INFERRING CELL SIZE AND SPACING FROM TWO CAPACITOR PACKINGS

A DRAM test chip carries two capacitor arrays, one square and one hexagonal. In this model every capacitor is an upright circular cylinder, and each cell holds one. Both arrays have the same cell area A and the same wall-to-wall spacing s between nearest neighbours. The feature size F obeys F² = A/8. F and s are unknown.

The readings below are made up for this exercise and rounded to 0.1 nm:

Outer diameter, square array: d₄ = 129.7 nm
Outer diameter, hexagonal array: d₆ = 142.4 nm
Wall-to-wall gap along the cell diagonal, square array: g = 110.3 nm

Each reading has a standard uncertainty u = 0.1 nm, rounding included, and the three errors are independent. The task is to find F and s with their uncertainties.

STEP 1. FROM CELL AREA TO PITCH

Write L = √A for the side of a square cell. The nearest-neighbour pitch of the square array is then L.

Stop and predict: at the same cell area, is the hexagonal pitch larger or smaller than L?

The hexagonal lattice is spanned by two vectors of length p at an angle π/3 to each other. A lattice vector with integer coefficients m and n has squared length p²(m² + mn + n²). The bracket equals (m + n/2)² + 3n²/4, so it is a positive integer unless m = n = 0. The shortest distance between centres is therefore p. The cell area is p² sin(π/3), and setting it equal to A gives

p = κ√A = κL, with κ = √(2/√3) = 1.0746.

The hexagonal pitch is larger. Subtracting the common spacing s from each pitch gives the diameters:

d₄ = L − s   (1)
d₆ = κL − s   (2)

The hexagonal capacitor is wider by (κ − 1)L. With L = F√8, this gain is 0.211 F.

STEP 2. INVERTING THE TWO DIAMETERS

Stop and predict: which combination of d₄ and d₆ removes the unknown spacing?

Their difference does. Subtracting (1) from (2), and then using (1) again, gives

L = (d₆ − d₄)/(κ − 1)   (3)
s = L − d₄ = (d₆ − κd₄)/(κ − 1)   (4)

The readings differ by 12.7 nm, so

L = 170.3 nm
F = L/(2√2) = 60.2 nm
s = 40.6 nm

STEP 3. CARRYING THE ERRORS THROUGH

Stop and predict: if d₆ alone rises by 0.1 nm, how far does L move?

By (3) it moves by u/(κ − 1) = 1.34 nm. The small divisor κ − 1 magnifies the error.

Equations (3) and (4) are linear in the readings. For independent errors, the variance of each result is therefore the sum of the squared coefficients times u²:

u(L) = u√2/(κ − 1) = 1.9 nm
u(F) = u(L)/(2√2) = 0.7 nm
u(s) = √(1 + κ²) u/(κ − 1) = 2.0 nm

The errors of L and s are linked, because both results use the same readings. The products of matching coefficients add up to the covariance

cov(L, s) = (1 + κ)u²/(κ − 1)².

Dividing by u(L)u(s) gives the correlation coefficient

ρ = (1 + κ)/√(2(1 + κ²)) = 0.9994.

A value so close to 1 means that L and s err almost in step. The two diameters fix the difference L − s = d₄ to within u, but they fix L and s separately much less well.

STEP 4. USING THE DIAGONAL GAP

Stop and predict: how can the third reading give L without division by κ − 1?

Centres on the diagonal of a square cell are L√2 apart. Along this line, one diameter and one gap fill that distance:

d₄ + g = L√2   (5)

Together with (1) this gives

L = (d₄ + g)/√2   (6)
F = (d₄ + g)/4   (7)
s = [g − (√2 − 1)d₄]/√2   (8)

Summing squared coefficients as before gives

u(L) = u
u(F) = u/(2√2)
u(s) = √(2 − √2) u

The results are

L = 169.71 ± 0.10 nm
F = 60.00 ± 0.04 nm
s = 40.01 ± 0.08 nm

The uncertainty of L has fallen by the factor √2/(κ − 1) = 19.0.

L is varied in the plot, and each line shows the spacing s that agrees with one reading, with d₄ = 129.7 nm, d₆ = 142.4 nm and g = 110.3 nm held fixed; the line for the gap, s = g − (√2 − 1)L, follows from (1) and (5). The two diameter lines are nearly parallel, so a small error in either reading moves their crossing point far along them. The gap line slopes the other way and cuts clearly across both, which is why the third reading fixes L and s so much better.

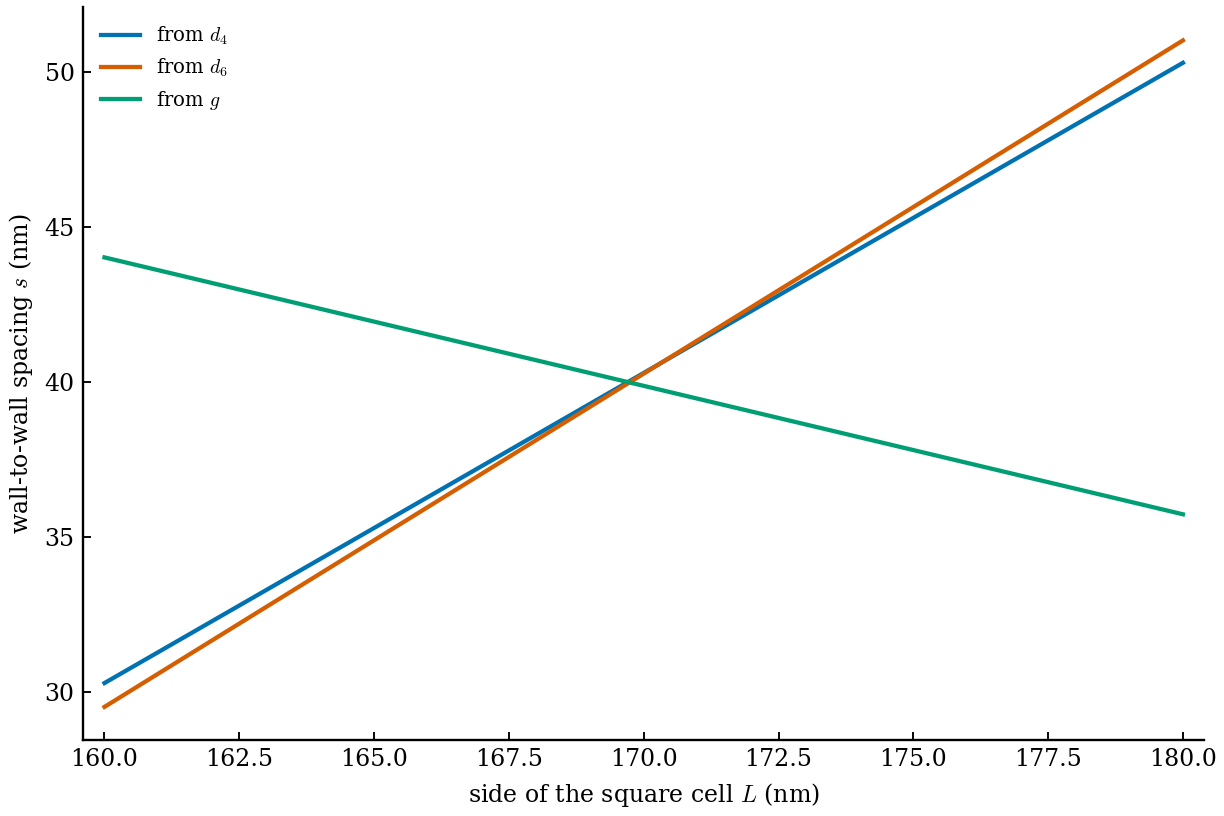

STEP 5. TESTING THE PACKING GAIN

Equations (6) to (8) do not use d₆, so this reading is free to test the model.

Stop and predict: what diameter should the hexagonal array show?

It should show d₄ + (κ − 1)L = 142.35 nm, with L from (6). The residual, reading minus prediction, is

r = d₆ − d₄ − (κ − 1)(d₄ + g)/√2 = 0.045 nm.

The reading d₄ enters both the measured difference and the predicted gain, so its two coefficients must be added before squaring. With c = (κ − 1)/√2, the coefficients of d₆, d₄ and g are 1, −(1 + c) and −c. Hence

u(r) = u√(2(1 + c + c²)) = 0.145 nm.

The residual is smaller than its standard uncertainty, so the three readings agree with the model at this level.

STEP 6. AN ERROR SHARED BY ALL READINGS

Suppose now that the edge finder places every wall slightly too far out. Both diameters then read too large by the same amount b, and the gap reads too small by b.

Stop and predict: which results change, and would the residual reveal the fault?

In (3) the shift cancels in the difference d₆ − d₄. In (6) it cancels in the sum d₄ + g. Both routes therefore leave L and F unchanged. Since s = L − d₄, both routes give a spacing too small by b. In r the shift cancels as well, so the residual cannot reveal it. 

STEP 7. THE ANSWER AND ITS MEANING

The readings were generated from F = 60 nm and s = 40 nm and then rounded. Both routes recover these values within one standard uncertainty.

With L from (6), the gain in diameter is (κ − 1)L = 12.65 nm.

Stop and predict: is the relative gain in diameter equal to the relative gain in pitch, κ − 1?

It is larger. From (1) and (2),

d₆/d₄ − 1 = (κ − 1)L/(L − s),

and L/(L − s) exceeds 1 for any spacing between 0 and L. Here the pitch grows by 7.5 % and the diameter by 9.8 %. The side wall of a cylinder of height H has area πdH. At equal height, the hexagonal array therefore gains the same 9.8 % in outer side-wall area per capacitor.